Dear colleague,

The coupling of your third-order silicon rib grating follows from one Fourier coefficient of its index profile. I set the calculation out as a problem, whose solution gives you the period, the length, the bandwidth and the tolerance on the printed teeth.

\section*{Problem}

A single-mode silicon rib guide runs along $z$. Over $0\le z\le L$ its width alternates with period $\Lambda$ between a tooth, of length $D\Lambda$ and effective index $n_1$, and a notch, of length $(1-D)\Lambda$ and effective index $n_2<n_1$. The steps between them are abrupt, the duty cycle lies in $0<D<1$, and the grating has $N$ periods, so that $L=N\Lambda$. The index step and the mean index are
\begin{equation}
\Delta n=n_1-n_2,\qquad \bar n=Dn_1+(1-D)n_2 .
\end{equation}
On either side of the grating the guide has the index $\bar n$.

The model is one-dimensional. With time dependence $e^{-i\omega t}$, vacuum wavelength $\lambda$ and $k_0=2\pi/\lambda$, the amplitude $\psi(z)$ of the mode obeys
\begin{equation}
\psi''+k_0^2\,n(z)^2\,\psi=0 ,
\label{eq:wave}
\end{equation}
where a prime means $d/dz$, and $\psi$ and $\psi'$ are continuous at each step. The model contains the forward and the backward guided wave; transfer of power to radiation is left out of it. The grating is to reflect at $\lambda_0=1550$ nm. The photon energy there, 0.800 eV, lies below the band gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021), and we take the effective indices to be real.

For the grating as drawn, assume a mean index $n_0=3.2$ at $\lambda_0$, a group index $n_g=3.7$ and a step $\Delta n=0.004$ that is independent of wavelength. The mean index is taken to be linear in wavelength,
\begin{equation}
\bar n(\lambda)=n_0-(n_g-n_0)\,\frac{\lambda-\lambda_0}{\lambda_0},
\label{eq:disp}
\end{equation}
so that $\bar n-\lambda\,d\bar n/d\lambda=n_g$. The pattern is exposed at $\lambda_L=248$ nm. Take the shortest printable tooth or notch to be $w_{\min}=k_1\lambda_L/\mathrm{NA}$, with an assumed process factor $k_1=0.5$ and an assumed numerical aperture $\mathrm{NA}=0.6$. All numerical results belong to this model guide and this model process.

\begin{enumerate}
\item[(a)] Derive the coupling coefficient $\kappa_m$ of the $m$-th Bragg order to first order in $\Delta n$, and find the duty cycles at which it vanishes.
\item[(b)] Show that, among printable gratings with the same $n_0$ and $\Delta n$, the third order gives the strongest coupling at $\lambda_0$. Find its period, duty cycle and coupling coefficient.
\item[(c)] Find the number of periods needed for a peak reflectance of at least $R_0=0.9$, and the width of the reflection peak between its first zeros.
\item[(d)] The teeth print longer than drawn by $\epsilon$, and the notches shorter by the same amount, at fixed $\Lambda$, $N$, $n_1(\lambda)$ and $n_2(\lambda)$. Find the coupling, the peak reflectance and the shift of the peak for $\epsilon=30$, 60 and 90 nm. Find the tolerance on $\epsilon$ that keeps the peak reflectance at or above $R_{\min}=0.8$.
\item[(e)] Check the coupling coefficient with the transfer matrix of one period, and find what remains of it at the zeros found in (a).
\end{enumerate}

\section*{Solution}

\subsection*{(a) The coupling coefficient}

Put the origin at the centre of a tooth and write $K=2\pi/\Lambda$. Inside the grating the index has the Fourier series
\begin{equation}
n(z)=\bar n+\sum_{p\ne0}c_p\,e^{ipKz}.
\end{equation}
The profile is the constant $n_2$ plus a pulse of height $\Delta n$ on each tooth. The constant contributes nothing to a harmonic with $p\ne0$, so
\begin{equation}
c_p=\frac{\Delta n}{\Lambda}\int_{-D\Lambda/2}^{D\Lambda/2}e^{-ipKz}\,dz
=\Delta n\,\frac{\sin(\pi pD)}{\pi p}.
\label{eq:cp}
\end{equation}
With this origin the coefficients are real and $c_{-p}=c_p$.

To first order in $\Delta n$ we have $n^2=\bar n^2+2\bar n(n-\bar n)$. With the mean propagation constant $\beta=k_0\bar n$, Eq.~(\ref{eq:wave}) becomes
\begin{equation}
\psi''+\beta^2\psi=-2k_0^2\,\bar n\sum_{p\ne0}c_p\,e^{ipKz}\,\psi .
\label{eq:driven}
\end{equation}
Acting on a forward wave $Ae^{i\beta z}$, the harmonic $p$ drives a wave of wave number $\beta+pK$. That wave is a free backward wave when $\beta+pK=-\beta$. For $p=-m$, with $m$ a positive integer, this happens at $\beta=q$, where $q=mK/2=m\pi/\Lambda$. The Bragg wavelength $\lambda_B$ of order $m$ therefore satisfies
\begin{equation}
2\,\bar n(\lambda_B)\,\Lambda=m\,\lambda_B .
\label{eq:bragg}
\end{equation}
At this wavelength each of the other harmonics, $p\ne-m$, drives a wave whose amplitude follows from Eq.~(\ref{eq:driven}):
\begin{equation}
a_p=\frac{2k_0^2\,\bar n\,c_p}{(q+pK)^2-q^2}\,A
=\frac{m^2}{2p(p+m)}\,\frac{c_p}{\bar n}\,A .
\end{equation}
These amplitudes are of first order in $\Delta n/\bar n$. They act back on the waves $\pm q$ through a second scattering, which is of second order, so a first-order theory keeps the harmonics $p=\pm m$ and drops the rest.

Near the Bragg wavelength, then, write
\begin{equation}
\psi=A(z)\,e^{iqz}+B(z)\,e^{-iqz},\qquad \delta=\beta-q ,
\end{equation}
where $\delta$ is the detuning. The premises from here on are a weak step, $m\,\Delta n\ll\bar n$, and a small detuning, $|\delta|\ll K$. The envelopes $A$ and $B$ then change little over a period, and we drop $A''$ and $B''$ against $qA'$ and $qB'$. Collecting the terms of Eq.~(\ref{eq:driven}) that go as $e^{iqz}$ and as $e^{-iqz}$ gives
\begin{align}
2iqA'+(\beta^2-q^2)A&=-2k_0^2\,\bar n\,c_m B,\\
-2iqB'+(\beta^2-q^2)B&=-2k_0^2\,\bar n\,c_m A .
\end{align}
To the same order $\beta^2-q^2=2q\delta$ and $k_0^2\bar n/q=2\pi/\lambda_B$. Division by $2q$ leaves the coupled-mode equations
\begin{equation}
A'=i\delta A+i\sigma B,\qquad B'=-i\delta B-i\sigma A,\qquad
\sigma=\frac{2\pi c_m}{\lambda_B}.
\label{eq:cme}
\end{equation}
The sign of $\sigma$ can be absorbed in the sign of $B$. I define the coupling coefficient as $\kappa_m=|\sigma|$, a rate of transfer of amplitude per unit length. Inserting Eq.~(\ref{eq:cp}) gives
\begin{equation}
\kappa_m=\frac{2\,\Delta n}{m\,\lambda_B}\,\bigl|\sin(\pi mD)\bigr| .
\label{eq:kappa}
\end{equation}
To first order in $\Delta n$, the coupling thus vanishes whenever $mD$ is an integer, that is, at $D=j/m$ with $j=1,\dots,m-1$. It reaches its maximum, $2\Delta n/(m\lambda_B)$, wherever $mD$ is an integer plus one half.

You can trace both the zeros and the factor $1/m$ to the two edges of a tooth. Continuity of $\psi$ and $\psi'$ gives a step from index $n_a$ to index $n_b$ the reflection amplitude $(n_a-n_b)/(n_a+n_b)$. To first order the two edges therefore reflect with amplitudes $-\Delta n/2\bar n$ and $+\Delta n/2\bar n$. The round trip between them adds the phase $2qD\Lambda=2\pi mD$, so one period reflects with an amplitude of magnitude
\begin{equation}
\frac{\Delta n}{2\bar n}\,\bigl|1-e^{2\pi imD}\bigr|
=\frac{\Delta n}{\bar n}\,\bigl|\sin(\pi mD)\bigr|=\kappa_m\Lambda ,
\label{eq:edges}
\end{equation}
where the last step uses Eq.~(\ref{eq:bragg}). When $mD$ is an integer, the two reflections cancel within each tooth. The largest reflection per period, $\Delta n/\bar n$, is the same in every order, and the factor $1/m$ arises because an $m$-th order grating has $m$ times fewer periods per unit length than a first-order one.

\subsection*{(b) Order, period and duty cycle}

The shortest printable feature is
\begin{equation}
w_{\min}=\frac{0.5\times248\ \mathrm{nm}}{0.6}=206.7\ \mathrm{nm}.
\end{equation}
Both the tooth and the notch must be at least this long, which confines the duty cycle to
\begin{equation}
\frac{w_{\min}}{\Lambda}\le D\le1-\frac{w_{\min}}{\Lambda}.
\end{equation}
For $\lambda_B=\lambda_0$, Eq.~(\ref{eq:bragg}) gives the period $\Lambda_m=m\lambda_0/2n_0$. At fixed $\Delta n$ and $\lambda_0$, the orders are compared through the factor $f=|\sin(\pi mD)|/m$ of Eq.~(\ref{eq:kappa}).

The first order needs $\Lambda_1=242.2$ nm. This is less than $2w_{\min}=413.3$ nm, so no duty cycle is printable.

The second order has $\Lambda_2=484.4$ nm and admits $0.427\le D\le0.573$. This interval is centred on the zero at $D=1/2$ and excludes the maxima at $1/4$ and $3/4$. The best values are therefore at its ends, where $f=0.222$.

The third order has the period
\begin{equation}
\Lambda=\Lambda_3=\frac{3\times1550\ \mathrm{nm}}{2\times3.2}=726.6\ \mathrm{nm}
\end{equation}
and admits $0.284\le D\le0.716$. Of its three maxima, at $D=1/6$, $1/2$ and $5/6$, the middle one is printable and gives $f=1/3$.

Every order $m\ge4$ has $f\le1/4$. The third order with $D=1/2$ thus gives the strongest printable coupling. Tooth and notch are each 363.3 nm long, and
\begin{equation}
\kappa_3=\frac{2\times0.004}{3\times1550\ \mathrm{nm}}=17.2\ \mathrm{cm}^{-1}.
\label{eq:k3}
\end{equation}
The ratio $3\Delta n/n_0$ is 0.375\,\%, so the premise of a weak step is met.

\subsection*{(c) Length and bandwidth}

Light enters at $z=0$ and none enters from the far end, so $B(L)=0$. Differentiating Eqs.~(\ref{eq:cme}) once more gives $A''=s^2A$ and $B''=s^2B$, with $s^2=\kappa_m^2-\delta^2$. The solution for $B$ that vanishes at $L$ is a hyperbolic sine, and $A$ follows from the second of Eqs.~(\ref{eq:cme}). Up to a common factor,
\begin{align}
B(z)&=i\sigma\sinh[s(L-z)],\\
A(z)&=s\cosh[s(L-z)]-i\delta\sinh[s(L-z)] .
\end{align}
The guide has the same index for the incident and the reflected wave, so the power reflectance is
\begin{equation}
R=\left|\frac{B(0)}{A(0)}\right|^2
=\frac{\kappa_m^2\sinh^2(sL)}{\kappa_m^2\cosh^2(sL)-\delta^2}.
\label{eq:R}
\end{equation}
For $|\delta|>\kappa_m$ this holds with imaginary $s$, and at $s=0$ it is read as a limit. At the centre of the peak, $\delta=0$, it reduces to
\begin{equation}
R_{\mathrm{peak}}=\tanh^2(\kappa_mL).
\label{eq:peak}
\end{equation}
The length needed to reach $R_0$ is then
\begin{equation}
L_0=\frac{\mathrm{artanh}\sqrt{R_0}}{\kappa_3}
=\frac{1.818}{17.20\ \mathrm{cm}^{-1}}=1.057\ \mathrm{mm}.
\end{equation}
Rounding $L_0/\Lambda$ up to a whole number gives $N=1455$ periods, for which $L=1.057$ mm and $\kappa_3L=1.819$.

For the bandwidth we need the detuning as a function of wavelength. Equation~(\ref{eq:disp}) and $q=2\pi n_0/\lambda_0$ give
\begin{equation}
\delta=2\pi n_g\left(\frac1\lambda-\frac1{\lambda_0}\right)
\simeq-\frac{2\pi n_g}{\lambda_0^2}\,(\lambda-\lambda_0),
\label{eq:detune}
\end{equation}
the last form being of first order in $\lambda-\lambda_0$. The phase index thus sets the period, and the group index converts detuning into wavelength.

The first zeros of Eq.~(\ref{eq:R}) on either side of the peak occur at $sL=i\pi$, where the numerator vanishes and the denominator equals $-\pi^2/L^2$. They lie at $\delta=\pm\delta_0$, with
\begin{equation}
\delta_0=\sqrt{\kappa_3^2+\frac{\pi^2}{L^2}}=34.3\ \mathrm{cm}^{-1}.
\end{equation}
The ratio $\delta_0/K$ is 0.040\,\%, so the premise of small detuning is met across the whole peak. By Eq.~(\ref{eq:detune}) the two zeros are separated by
\begin{equation}
\Delta\lambda=\frac{\lambda_0^2\,\delta_0}{\pi n_g}
=\frac{(1550\ \mathrm{nm})^2\times34.3\ \mathrm{cm}^{-1}}{\pi\times3.7}
=0.710\ \mathrm{nm}.
\end{equation}

\subsection*{(d) An error in the tooth length}

The printed duty cycle is $D=1/2+\epsilon/\Lambda$. It enters the result in two ways, through the mean index and through the Fourier coefficient.

The mean index rises by $\Delta n\,\epsilon/\Lambda$ at every wavelength, which adds $2\pi\Delta n\,\epsilon/(\Lambda\lambda)$ to the first form of the detuning in Eq.~(\ref{eq:detune}). Setting the sum to zero gives the new Bragg wavelength,
\begin{equation}
\lambda_B-\lambda_0=\lambda_0\,\frac{\Delta n}{n_g}\,\frac{\epsilon}{\Lambda}.
\label{eq:shift}
\end{equation}
This shift is of first order in $\Delta n$. It changes $\kappa_3$ at second order, so we keep $\lambda_0$ in the denominator of Eq.~(\ref{eq:kappa}). Since $\sin(3\pi/2+x)=-\cos x$, the coupling becomes
\begin{equation}
\kappa_3(\epsilon)=\kappa_3(0)\left|\cos\frac{3\pi\epsilon}{\Lambda}\right| ,
\label{eq:keps}
\end{equation}
where $\kappa_3(0)$ is the value in Eq.~(\ref{eq:k3}). With the length found in (c), Eqs.~(\ref{eq:peak}), (\ref{eq:shift}) and (\ref{eq:keps}) give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\epsilon$ (nm) & $D$ & $\kappa_3$ (cm$^{-1}$) & $R_{\mathrm{peak}}$ & $\lambda_B-\lambda_0$ (nm)\\
\hline
0 & $1/2$ & 17.2 & 0.900 & 0\\
30 & 0.541 & 15.9 & 0.871 & 0.069\\
60 & 0.583 & 12.3 & 0.740 & 0.138\\
90 & 0.624 & 6.8 & 0.376 & 0.208\\
121.1 & $2/3$ & 0 & 0 & 0.279\\
\hline
\end{tabular}
\end{center}

The coupling is even in $\epsilon$ and the shift is odd. Teeth that print too short therefore give the same reflectances, with the peak moved to shorter wavelengths. The last row is the zero $3D=2$, reached at $\epsilon=\Lambda/6$; the zero $3D=1$ lies at $\epsilon=-\Lambda/6$. Both fall inside the printable interval of (b), so a grating can satisfy the feature rule and still have no first-order coupling at its Bragg wavelength.

Between $\epsilon=0$ and $|\epsilon|=\Lambda/6$ the coupling falls monotonically. On this range the condition $R_{\mathrm{peak}}\ge R_{\min}$ is equivalent to $|\epsilon|\le\epsilon_{\max}$, where
\begin{equation}
\epsilon_{\max}=\frac{\Lambda}{3\pi}\arccos\frac{\mathrm{artanh}\sqrt{R_{\min}}}{\kappa_3(0)L}
=\frac{726.6\ \mathrm{nm}}{3\pi}\arccos\frac{1.444}{1.819}
=50.4\ \mathrm{nm}.
\end{equation}
Your printed duty cycle must then lie between 0.431 and 0.569.

The error $\epsilon$ runs in the figure between the two zeros of the coupling at $\pm\Lambda/6=\pm121.1$ nm, with the relative coupling of Eq.~(\ref{eq:keps}) and the peak reflectance of Eq.~(\ref{eq:peak}) drawn at fixed $\Lambda=726.6$ nm and $N=1455$. Because the hyperbolic tangent is near saturation, the reflectance at first falls more slowly than the coupling. It crosses $R_{\min}=0.8$ at $\pm\epsilon_{\max}=\pm50.4$ nm and then drops steeply, to vanish with the coupling at both ends.

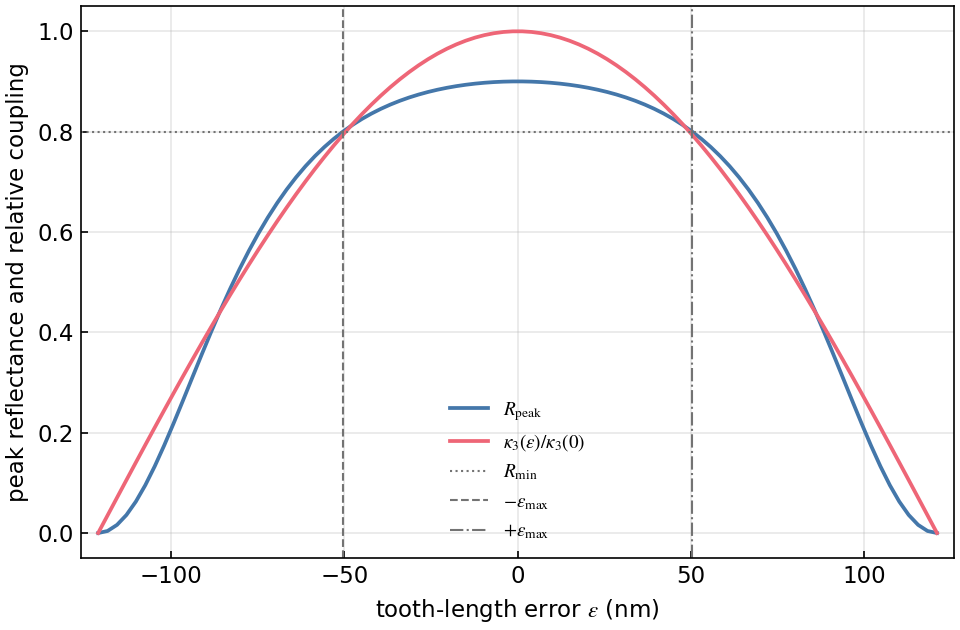

\subsection*{(e) Check by the transfer matrix}

Within a section of constant index, Eq.~(\ref{eq:wave}) is solved by sines and cosines with no expansion in $\Delta n$. The column vector with components $\psi$ and $\psi'/k_0$ is carried across the tooth ($l=1$) or the notch ($l=2$) by
\begin{equation}
T_l=\begin{pmatrix}\cos\phi_l & n_l^{-1}\sin\phi_l\\ -n_l\sin\phi_l & \cos\phi_l\end{pmatrix},
\end{equation}
with $\phi_1=k_0n_1D\Lambda$ and $\phi_2=k_0n_2(1-D)\Lambda$. This vector is continuous at the steps, so one period has the matrix $T=T_2T_1$, of determinant 1. Multiplying out gives
\begin{align}
\tfrac12\,\mathrm{tr}\,T&=\cos\phi_1\cos\phi_2-\frac12\left(\frac{n_1}{n_2}+\frac{n_2}{n_1}\right)\sin\phi_1\sin\phi_2\nonumber\\
&=\cos(\phi_1+\phi_2)-\frac{\Delta n^2}{2n_1n_2}\,\sin\phi_1\sin\phi_2 .
\end{align}
At the Bragg wavelength $\phi_1+\phi_2=k_0\bar n\Lambda=m\pi$, and hence $\sin\phi_2=-(-1)^m\sin\phi_1$. The half trace becomes
\begin{equation}
\tfrac12\,\mathrm{tr}\,T=(-1)^m\left[1+\frac{\Delta n^2}{2n_1n_2}\,\sin^2\phi_1\right].
\end{equation}
The eigenvalues of $T$ can therefore be written as $(-1)^me^{\pm\gamma\Lambda}$, with the bracket equal to $\cosh(\gamma\Lambda)$. Here $\gamma\ge0$ is the decay constant of the amplitude along the grating, which the coupled-mode equations give as $s=\kappa_m$ at $\delta=0$. Using $\cosh x=1+2\sinh^2(x/2)$ and $n_1=\bar n+(1-D)\Delta n$, we obtain
\begin{equation}
\sinh\frac{\gamma\Lambda}{2}=\frac{\Delta n\,|\sin\phi_1|}{2\sqrt{n_1n_2}},\qquad
\phi_1=\pi mD\left[1+(1-D)\frac{\Delta n}{\bar n}\right],
\label{eq:gamma}
\end{equation}
with all indices taken at $\lambda_B$. To first order in $\Delta n$ this reads $\gamma\Lambda=(\Delta n/\bar n)|\sin(\pi mD)|$, which is Eq.~(\ref{eq:edges}) and so confirms Eq.~(\ref{eq:kappa}). For the grating as drawn, Eq.~(\ref{eq:gamma}) gives $\gamma=17.2042\ \mathrm{cm}^{-1}$, against $\kappa_3=17.2043\ \mathrm{cm}^{-1}$.

At a first-order zero, $mD=j$, the phase $\phi_1$ exceeds $j\pi$ by $\pi mD(1-D)\Delta n/\bar n$. The leading term of Eq.~(\ref{eq:gamma}) is then of second order:
\begin{equation}
\gamma\simeq\frac{\pi mD(1-D)}{\Lambda}\left(\frac{\Delta n}{\bar n}\right)^2 .
\end{equation}
For $m=3$ and $D=1/3$ or $2/3$, with $\bar n=n_0$ to this order, it amounts to $0.045\ \mathrm{cm}^{-1}$, or 0.26\,\% of the coupling at $D=1/2$.

The decay constant vanishes at $\phi_1=j\pi$, where the tooth holds a whole number of half wavelengths of its own mode. There $\phi_2=(m-j)\pi$, so $T_1$ and $T_2$ are each plus or minus the unit matrix, and the grating reflects nothing at $\lambda_B$, whatever the number of periods. Solving $\phi_1=j\pi$ to first order in $\Delta n$ places these zeros at
\begin{equation}
D=\frac jm-\frac jm\left(1-\frac jm\right)\frac{\Delta n}{\bar n}.
\end{equation}
In your third-order grating the reflection at $\lambda_B$ therefore disappears for teeth that are shorter than $\Lambda/3=242.2$ nm or $2\Lambda/3=484.4$ nm by $2\Lambda\,\Delta n/(9n_0)=0.20$ nm.

With best regards